# Faradaic thickness of the anodic interfacial oxide

In anodic bonding, a silicon wafer held at positive potential is joined to an ion-conducting glass. A charge $q$ per bonded area flows through the external circuit, and a fraction $f$ of it oxidises silicon to SiO₂ at the interface. The oxide thickness is

$$d=\frac{f\,q\,M}{4F\rho},$$

where $M$ is the molar mass of SiO₂, $\rho$ is the mass density of the oxide and $F$ is the Faraday constant. Two derivations follow. The first counts electrons released by silicon. The second balances oxygen in the growing layer.

## Conventions and data

- The charge $q$ is a positive magnitude per area. The remaining part, $(1-f)q$, belongs to processes that form no SiO₂.
- The thickness $d$ is the oxide volume divided by the bonded area. For a layer of non-uniform thickness, it is therefore the area average.
- The elementary charge is $e$, the Avogadro constant is $N_A$, and $F=N_Ae$.
- Any oxide present before the charge flows is excluded, so $d$ is the thickness added by the charge.

The worked case has $q=$ 10 mC/cm² and $f=$ 0.2. Atomic masses of 28.086 amu for Si and 15.999 amu for O give $M=$ 60.08 g/mol. The oxide is a model layer with an assumed density $\rho=$ 2.2 g/cm³, so the thickness computed below is that of the model.

## Route 1: counting the electrons

This route starts at the silicon electrode and uses a half-reaction, a number of electrons and a volume per formula unit.

**Step 1: balance the half-reaction.** Let oxide ions supply the oxygen, and write the reaction for one silicon atom with unknown coefficients $a$ and $z$:

$$\mathrm{Si}+a\,\mathrm{O^{2-}}\rightarrow \mathrm{SiO_2}+z\,\mathrm{e^-}.$$

Conservation of oxygen gives $a=2$. The total charge is $-2a$ on the left and $-z$ on the right, so $z=2a=4$. The balanced reaction is

$$\mathrm{Si}+2\,\mathrm{O^{2-}}\rightarrow \mathrm{SiO_2}+4\,\mathrm{e^-}.$$

The same number follows from oxidation numbers: silicon goes from 0 in the crystal to +4 in SiO₂.

**Step 2: convert charge to formula units.** The charge per area assigned to oxidation is $fq$. The number of electrons released per area is

$$N_e=\frac{fq}{e}.$$

Each SiO₂ unit accounts for four of them, so the number of SiO₂ units per area is

$$N_{\mathrm{ox}}=\frac{N_e}{4}=\frac{fq}{4e}.$$

In the worked case, $N_e=$ 1.25 × 10¹⁶ cm⁻² and $N_{\mathrm{ox}}=$ 3.12 × 10¹⁵ cm⁻².

**Step 3: convert formula units to thickness.** One SiO₂ unit has mass $M/N_A$. At density $\rho$ it occupies the volume

$$\Omega=\frac{M}{N_A\rho},$$

which is 0.0454 nm³ for the model oxide. The oxide volume per area is the number of units per area times this volume:

$$d=N_{\mathrm{ox}}\,\Omega=\frac{fq}{4e}\,\frac{M}{N_A\rho}=\frac{fqM}{4F\rho}.$$

The last equality uses $F=N_Ae$. For the model layer, $d=$ 1.42 nm.

## Route 2: balancing the oxygen

This route follows oxygen through the layer as a function of time. It uses a conservation law and the charge of the moving ion. It needs no electron count for the silicon half-reaction.

**Step 1: choose the control volume.** Put $x=0$ at the plane between the glass and the new oxide, with $x$ increasing toward the silicon. The oxide is at rest in this frame. Let $c(x,t)$ be the molar concentration of oxygen atoms, and let $J(x,t)$ be their molar flux in the positive $x$ direction. Without sources or sinks of oxygen,

$$\frac{\partial c}{\partial t}+\frac{\partial J}{\partial x}=0.$$

Choose a plane $x=X$ inside the silicon, beyond the oxidised region throughout the process. There $c=0$ and $J=0$.

**Step 2: integrate over the layer.** The amount of oxygen per area between the two planes is

$$n_{\mathrm O}(t)=\int_0^X c(x,t)\,dx .$$

Integration of the conservation law gives

$$\frac{dn_{\mathrm O}}{dt}=J(0,t)-J(X,t)=J(0,t).$$

The shape of the oxide–silicon front has dropped out. The silicon may also move in the chosen frame, because it carries no oxygen across $x=X$.

**Step 3: express the flux by the current.** Let $i(t)$ be the magnitude of the external current density, and let $i_{\mathrm O}(t)$ be the part carried across $x=0$ by the oxide ions that form SiO₂. One mole of O²⁻ has charge $-2F$. The ions move toward the silicon, opposite to the electric current, and the magnitudes obey

$$i_{\mathrm O}(t)=2F\,J(0,t).$$

The total charge and its oxidising fraction are

$$q=\int_0^{\infty} i(t)\,dt,\qquad f=\frac{1}{q}\int_0^{\infty} i_{\mathrm O}(t)\,dt .$$

Thus $f$ is an average weighted by charge, and the share $i_{\mathrm O}/i$ may vary during the process. With $n_{\mathrm O}(0)=0$, integration over time gives

$$n_{\mathrm O}(\infty)=\int_0^{\infty}\frac{i_{\mathrm O}(t)}{2F}\,dt=\frac{fq}{2F}.$$

In the worked case this is 1.04 × 10⁻⁸ mol/cm².

**Step 4: convert oxygen to thickness.** A volume $V$ of oxide contains $\rho V/M$ moles of SiO₂ and twice as many moles of oxygen atoms. The oxygen concentration in the oxide is therefore

$$c_{\mathrm{ox}}=\frac{2\rho}{M},$$

or 0.0732 mol/cm³ for the model layer. Since all the oxygen counted in $n_{\mathrm O}$ is in SiO₂, $n_{\mathrm O}(\infty)=c_{\mathrm{ox}}d$. Hence

$$d=\frac{n_{\mathrm O}(\infty)}{c_{\mathrm{ox}}}=\frac{fq}{2F}\,\frac{M}{2\rho}=\frac{fqM}{4F\rho}.$$

The model thickness is again 1.42 nm. The factor 4 now arises as a product: two charges per oxide ion times two oxygen atoms per SiO₂ unit.

## What each route assumes

Both routes assume that the new layer has the composition SiO₂ and density $\rho$, and that none of it is lost. They differ in the remaining premises.

| Question | Route 1 | Route 2 |
|---|---|---|
| What does $fq$ measure? | Electrons released by silicon during oxidation | Charge carried to the layer by oxide ions |
| Which charge number enters? | Four electrons per silicon atom | Two charges per oxide ion |
| What is conserved? | Atoms and charge in the half-reaction | Oxygen atoms in a control volume |
| Is a transport path needed? | No | Yes, through the plane $x=0$ |
| Is a time dependence needed? | No, the total charge suffices | Yes, but it integrates out |

The two meanings of $fq$ agree. Let $q_e$ be the electron charge counted in Route 1 and $q_{\mathrm O}$ the ion charge counted in Route 2. The amounts per area are $n_{\mathrm{Si}}=q_e/(4F)$ and $n_{\mathrm O}=q_{\mathrm O}/(2F)$. The composition SiO₂ requires $n_{\mathrm O}=2n_{\mathrm{Si}}$, which gives $q_{\mathrm O}=q_e$.

The identity of the ion enters the routes differently. Suppose that hydroxide supplies the oxygen and water leaves the layer:

$$\mathrm{Si}+4\,\mathrm{OH^-}\rightarrow\mathrm{SiO_2}+2\,\mathrm{H_2O}+4\,\mathrm{e^-}.$$

Route 1 keeps its four electrons per silicon atom, so its result is unchanged. In Route 2, $J(0,t)$ becomes a net flux: four oxygen atoms enter and two leave for every four charges. The net gain is one oxygen atom per two charges, as with O²⁻, and the thickness is again the same.

## Practice problems

**Problem 1: charge for a target thickness.** With the same $f$ and model oxide, what charge per area gives an oxide thickness of 5 nm?

*Solution.* Solving the thickness formula for charge gives

$$q=\frac{4F\rho d}{fM}.$$

The result is 35.3 mC/cm².

**Problem 2: a changing oxidation share.** Let the current density be $i(t)=i_0e^{-t/\tau}$, and let the share that oxidises silicon be $\varphi(t)=\varphi_0e^{-t/\tau}$, with an assumed initial value $\varphi_0=$ 0.4. Find $f$, and find the fraction of the final oxide present when half of the charge has passed.

*Solution.* The total charge is $q=i_0\tau$. The oxidising charge is

$$\int_0^\infty \varphi_0i_0e^{-2t/\tau}\,dt=\frac{\varphi_0i_0\tau}{2}.$$

Therefore $f=\varphi_0/2=$ 0.200. By time $t$, the fraction of the charge that has passed is $1-e^{-t/\tau}$, while the fraction of the oxide formed is $1-e^{-2t/\tau}$. Half of the charge has passed when $e^{-t/\tau}=1/2$. The oxide fraction is then $1-(1/2)^2=3/4$.

The plot below shows the fraction of the final oxide against the fraction of the charge that has passed, for the decaying share and for a constant share with the same $q$ and $f$. With the decaying share, the oxide forms early and stays ahead of the constant-share line until the two meet at the end of the process.

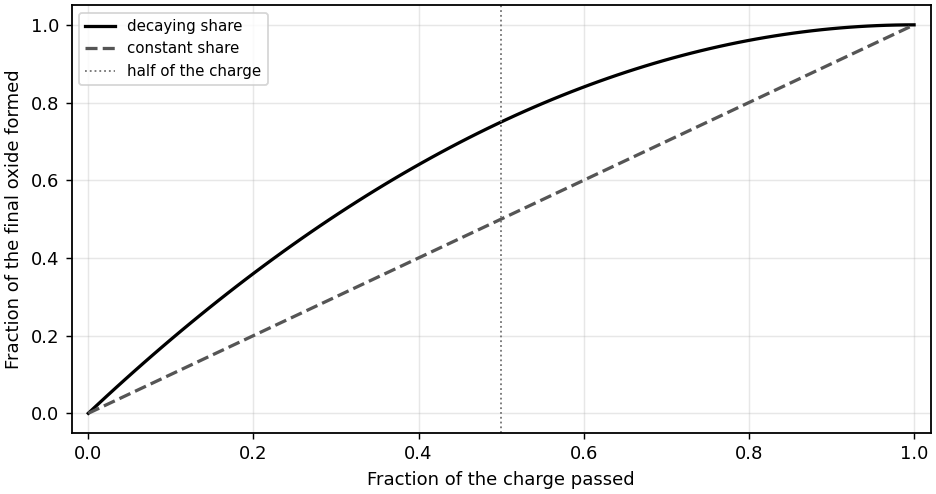

**Problem 3: silicon consumed.** Find the thickness of silicon consumed in the worked case, using a model silicon layer with an assumed density $\rho_{\mathrm{Si}}=$ 2.3 g/cm³.

*Solution.* Each SiO₂ unit takes one silicon atom. The consumed amount per area is $fq/(4F)$, and with the molar mass $M_{\mathrm{Si}}$ of silicon the consumed thickness is

$$d_{\mathrm{Si}}=\frac{fqM_{\mathrm{Si}}}{4F\rho_{\mathrm{Si}}}.$$

The model gives $d_{\mathrm{Si}}=$ 0.633 nm. The oxide is thicker than the silicon it replaces, and the difference $d-d_{\mathrm{Si}}$ is 0.782 nm.